The imbalance floor on dislocation annihilation

THE EXCESS AND THE TILT

Student: My offcut InGaAs metamorphic buffer has a net tilt, and it is full of threading dislocations. I want to grow it thicker until the threads have annihilated one another. What could stop that?

Lecturer: An unequal count of the two signs. Annihilation removes one thread of each sign, so an excess of one sign runs out of partners. Let me fix the conventions. Read every thread upward, towards the surface. A plus thread then has Burgers vector b, a minus thread has −b. Their numbers per unit area are ρ₊ and ρ₋, and h is the thickness grown above the plane where we start counting. I take a single family, ±b, and call the majority sign plus.

Student: The layer is tilted, so one sign must dominate. Tilt already proves that I have an excess.

Lecturer: It doesn't. Suppose the misfit dislocations at the bottom run along x and share one sign of the vertical Burgers component. If they cross the whole region at a constant spacing, they tilt the layer uniformly, and none of them has to end there. A thread is where such a line ends and turns up to the surface. So a uniform tilt requires no threads, and no excess.

Student: Then what does the tilt tell me about the excess?

Lecturer: Look at how it changes from place to place. Let θ(x) be the slope, along y, of a lattice plane in the layer. The angles are small, so slope and angle are the same number. Take the slope along x to be independent of y. Now follow one lattice plane around a rectangle with sides Δx and Δy. Going out along y at x + Δx, you climb θ(x + Δx) Δy. Coming back along y at x, you descend θ(x) Δy. The two sides along x cancel. For small Δx the height left over is

(dθ/dx) Δx Δy.

Student: A plane should close on itself.

Lecturer: It does if no dislocation threads the rectangle. Around a thread it comes back higher or lower by b_z, the magnitude of the vertical part of b, and the two signs of thread contribute opposite amounts. The rectangle holds an excess of (ρ₊ − ρ₋) Δx Δy plus threads. Equating magnitudes gives

D = ρ₊ − ρ₋ = |dθ/dx| / b_z.

A constant tilt gives D = 0, whatever its size. A tilt that varies along x gives D > 0. The offcut adds a constant slope, which drops out of the derivative.

Student: So the case that should worry me is a patch where the tilt drifts.

Lecturer: Yes. From here on we are in the middle of such a patch, with dθ/dx constant and both densities laterally uniform.

THE RATE LAW AND THE RESULT

Student: How fast do the threads find each other?

Lecturer: Let the plus and minus families glide in opposite directions along x. While the film grows by dh, a minus thread moves a distance g dh relative to the plus threads. If two opposite threads annihilate whenever they pass within a capture radius r, the minus thread sweeps an area 2r g dh. With the plus threads placed at random, it meets one with probability 2r g ρ₊ dh. Define K = 2rg, which is a length. There are ρ₋ minus threads per unit area, and each encounter removes one thread of each sign, so

dρ₊/dh = dρ₋/dh = −K ρ₊ ρ₋.

With R = ρ₊(0)/ρ₋(0) > 1, the claim is

ρ₋(h) = D / [R exp(KDh) − 1],
ρ₊(h) = ρ₋(h) + D.

As h grows, ρ₋ tends to zero and the total density tends to D. That is the floor.

FIRST ROUTE: ELIMINATE ONE DENSITY AND INTEGRATE

Student: You have two coupled nonlinear equations. Show me that they can be solved.

Lecturer: Subtract them. The right-hand sides are equal, so

d(ρ₊ − ρ₋)/dh = 0.

The difference keeps its initial value D at every thickness. Put ρ₊ = ρ₋ + D into the equation for ρ₋:

dρ₋/dh = −K ρ₋ (ρ₋ + D).

One unknown is left, and the variables separate:

dρ₋ / [ρ₋ (ρ₋ + D)] = −K dh.

Student: And the left side?

Lecturer: Split it into partial fractions:

1/[ρ₋ (ρ₋ + D)] = (1/D) [1/ρ₋ − 1/(ρ₋ + D)].

To check, put the bracket over a common denominator. Its numerator is (ρ₋ + D) − ρ₋ = D, and the prefactor cancels it. Integrate from 0 to h and multiply by D:

ln{ρ₋(h)/[ρ₋(h) + D]} − ln{ρ₋(0)/[ρ₋(0) + D]} = −KDh.

Since ρ₋(0) + D = ρ₊(0), the second logarithm is ln(1/R). Therefore

ρ₋(h)/[ρ₋(h) + D] = (1/R) exp(−KDh).

Multiply out:

R exp(KDh) ρ₋(h) = ρ₋(h) + D.

Collect ρ₋(h) on one side and divide:

ρ₋(h) = D / [R exp(KDh) − 1].

Student: Check the start. I don't trust the minus one.

Lecturer: At h = 0 the denominator is R − 1 = [ρ₊(0) − ρ₋(0)]/ρ₋(0) = D/ρ₋(0). The formula returns ρ₋(0), as it must. A plus sign there would miss the initial value.

Student: What if the two signs are balanced? Then you have divided by zero.

Lecturer: Take the limit. Write R = 1 + D/ρ₋(0) and let D become small at fixed h. To first order in D,

R exp(KDh) − 1 = D [1/ρ₋(0) + Kh].

The factor D cancels, and

ρ₋(h) = ρ₋(0) / [1 + K ρ₋(0) h].

This falls towards zero as 1/h. In the balanced case the total has no floor above zero.

SECOND ROUTE: COUNT SURVIVORS

Student: I can follow the integration, but it hides what the threads do. Can you get the formula without solving that differential equation?

Lecturer: Follow individual threads. Let s₋ be the fraction of the initial minus threads that survive to thickness h, and s₊ the same fraction for the plus threads. I need two relations between them.

For the first, cut the film into thin slabs of thickness δ. A minus thread that enters a slab gets through it with probability 1 − Kρ₊δ, where ρ₊ is taken in that slab. The survival probability is the product of these factors. Its logarithm is the sum of −Kρ₊δ over the slabs, plus corrections of order δ² in each slab. There are h/δ slabs, so the corrections add up to order δ and vanish as δ goes to zero. What remains is

s₋ = exp(−K ∫ρ₊ dh′), with h′ from 0 to h.

A plus thread meets minus threads in the same way, so

s₊ = exp(−K ∫ρ₋ dh′).

Student: That is circular. You need ρ₊ and ρ₋ at every thickness to work out the integrals, and those are what we are looking for.

Lecturer: Each integral is unknown, but their difference is known. Divide the two fractions:

s₋/s₊ = exp[−K ∫(ρ₊ − ρ₋) dh′].

Each encounter removes one thread of each sign, so ρ₊ − ρ₋ stays at D. The integral is Dh, and

s₋ = q s₊, with q = exp(−KDh).

That is the first relation.

Student: And the second?

Lecturer: Count the dead. As many plus threads have disappeared as minus threads:

ρ₊(0) (1 − s₊) = ρ₋(0) (1 − s₋).

Divide by ρ₋(0):

R (1 − s₊) = 1 − s₋.

Now there are two linear equations for two unknowns. Put s₋ = q s₊ into the second one:

R − R s₊ = 1 − q s₊,

which gives

s₊ = (R − 1)/(R − q),
s₋ = q (R − 1)/(R − q).

The minus density is ρ₋(0) s₋. Since ρ₋(0)(R − 1) = D,

ρ₋(h) = D q/(R − q) = D / [R/q − 1] = D / [R exp(KDh) − 1].

Student: The same formula. And the floor?

Lecturer: Let h grow, so that q goes to zero. Then s₋ goes to zero, while s₊ goes to (R − 1)/R = D/ρ₊(0). The surviving plus threads have density ρ₊(0) · D/ρ₊(0) = D. Here the floor appears as the fraction of the majority that never finds a partner.

Student: Could one plus thread take out two minus threads and help the count along?

Lecturer: No. The Burgers vectors would add up to b − b − b = −b, so one minus thread would have to remain.

WHAT EACH ROUTE ASSUMES

Student: Both routes use K and both use the conserved difference. How independent are they?

Lecturer: They share the physical model and differ in the argument. The shared premises are these:

1. A single family ±b reacts, and each reaction removes one thread of each sign.
2. No threads are created above h = 0, and lateral flow brings no net change to the region we look at.
3. K does not change with thickness.
4. D > 0. The balanced case follows as a limit.

The first route assumes, in addition, that the densities are smooth functions of h that obey the rate law at each thickness. It says nothing about the history of any one thread. Its mathematical steps are the elimination of ρ₊ and the integration of a nonlinear equation.

The second route starts from a probability for each thread. It assumes that in every slab the opposite threads are placed at random afresh, whatever the thread has passed before. It also assumes so many threads that the surviving fraction equals the survival probability. Its mathematical steps are a product over slabs and two linear equations.

Student: Where does the second route notice that D = 0 is special?

Lecturer: In the linear equations. With D = 0 you have R = 1 and q = 1, and both relations say s₋ = s₊. One equation is left for two unknowns, so you have to take the limit of the finished formula. In the first route the same case shows up as the division by D.

Student: Suppose K does change with thickness, because the glide slows down.

Lecturer: Replace Kh by the integral of K over thickness. In the first route, that is what the right-hand side integrates to. In the second, K moves inside the integral, and the constant D still comes out in front. The floor is approached as long as that integral grows without bound.

Student: And if the whole rate law is wrong?

Lecturer: Then the path changes, but the bound survives. Densities are not negative, so

ρ₊ + ρ₋ ≥ ρ₊ − ρ₋ = D.

This needs the conserved difference and no rate law at all. The rate law is needed to say how quickly the total comes down to D.

NUMBERS FOR A MODEL BUFFER

Student: Give me numbers. I have 5000 nm of buffer to spend.

Lecturer: Then we need a model, since I have no measured values for yours. Assume initial densities of 3 × 10⁸ cm⁻² for plus and 2 × 10⁸ cm⁻² for minus. Assume a capture radius of 100 nm and a relative glide of g = 5 nm per nm of growth. Then

D = 1.00 × 10⁸ cm⁻²,
R = 1.50,
K = 2rg = 1000 nm.

For comparison, take a balanced buffer with the same K and the same initial total, S₀ = 5.00 × 10⁸ cm⁻². Its total density is S₀/(1 + K S₀ h/2), from the limit we took. Here are the totals, all in cm⁻²:

At 1000 nm: unbalanced 1.65 × 10⁸, balanced 1.43 × 10⁸.
At 5000 nm: unbalanced 1.01 × 10⁸, balanced 3.70 × 10⁷.
At 10000 nm: unbalanced 1.00 × 10⁸, balanced 1.92 × 10⁷.

Student: The balanced one goes below D, and mine gets stuck. But I would have seen that coming from the first stretch of growth.

Lecturer: Work out the initial slope. Let S = ρ₊ + ρ₋. Then 4ρ₊ρ₋ = S² − D², and adding the two rate equations gives

dS/dh = −2Kρ₊ρ₋ = −(K/2)(S² − D²).

For the same S₀, the unbalanced buffer starts with a slope that is 1 − (D/S₀)² times the balanced one. In our model that factor is 0.960. The initial slope is a poor place to look for the floor.

The two totals fall almost together at first, then part: the unbalanced one levels off at D, while the balanced one drops below D and keeps falling. Both are plotted against thickness for K = 1000 nm and the same initial total, S₀ = 5.00 × 10⁸ cm⁻², with R = 1.50 in the unbalanced buffer.

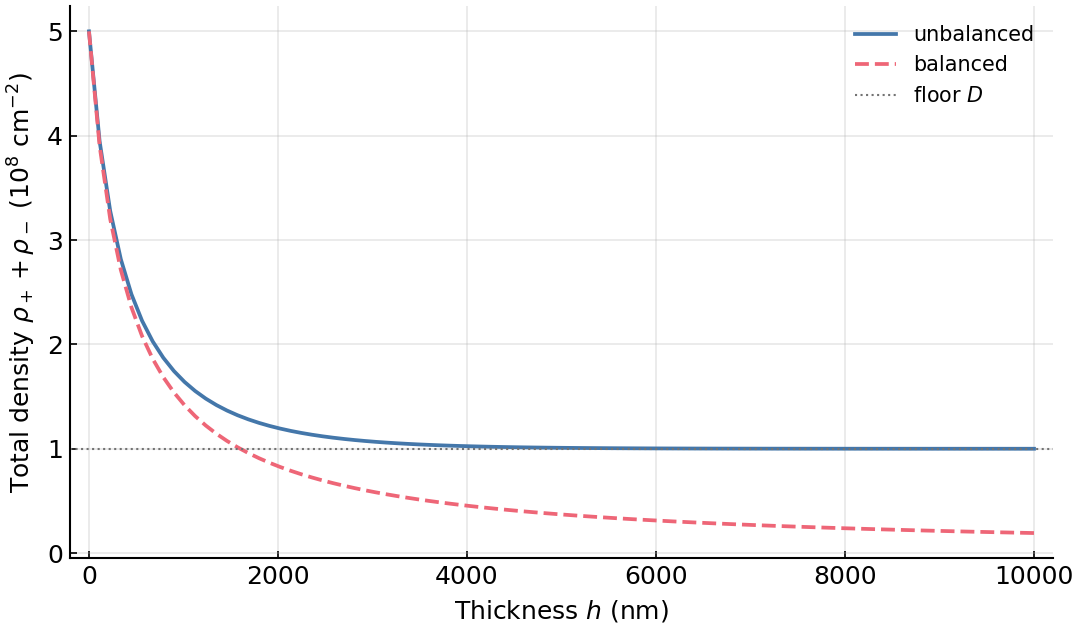

Student: Then I double the thickness and squeeze out the rest.

Lecturer: The rest is small. At 5000 nm the minus density is 4.51 × 10⁵ cm⁻², less than a hundredth of D. The total exceeds D by twice the minus density, because each remaining minus thread still has a plus partner. That is all further growth can remove.

Student: When should I have stopped?

Lecturer: Decide how far above the floor you will accept, say a fraction f, so that the total is (1 + f)D. Then 2ρ₋ = fD, and the formula gives

R exp(KDh) − 1 = 2/f,
h = ln[(1 + 2/f)/R] / (KD).

This is a positive thickness if the initial total lies above (1 + f)D. For f = 10 % the model gives h = 2640 nm.

Student: Could I put in a strained layer that makes the threads glide further?

Lecturer: In the model that raises g, and with it K. You reach the floor in less thickness, but D does not contain K, so the floor stays where it is. If the layer also creates new half-loops, each half-loop brings two threads of opposite sign, and D is unchanged again.

Student: So what lowers the floor?

Lecturer: A smaller change of tilt across the patch. Assume b_z = 0.29 nm and a patch 50000 nm wide along x. From |dθ/dx| = b_z D, our model's excess corresponds to a tilt that changes by 14.5 mrad across the patch.

Student: Is the patch wide enough for your uniform densities? The threads are gliding all the time.

Lecturer: Let the two families share the relative motion equally. Each then glides gh/2 = 12500 nm during the growth of the buffer. Half the patch width is more than that, so nothing from the edges reaches the middle, and the middle is where the numbers apply.

Student: Then turn it around. I need a total of 10⁶ cm⁻².

Lecturer: The total cannot be less than D, so D must not exceed your target. The tilt may then change by at most b_z times the target density times the patch width, which is 0.145 mrad across the same patch. If it changes by more, no thickness of this buffer reaches the target by pair annihilation.

Student: So I should map the tilt before I order a thicker buffer.

Lecturer: Map its variation along the misfit lines. Its average value does not enter D. The variation gives you the floor, and K tells you how much thickness it takes to get close to it.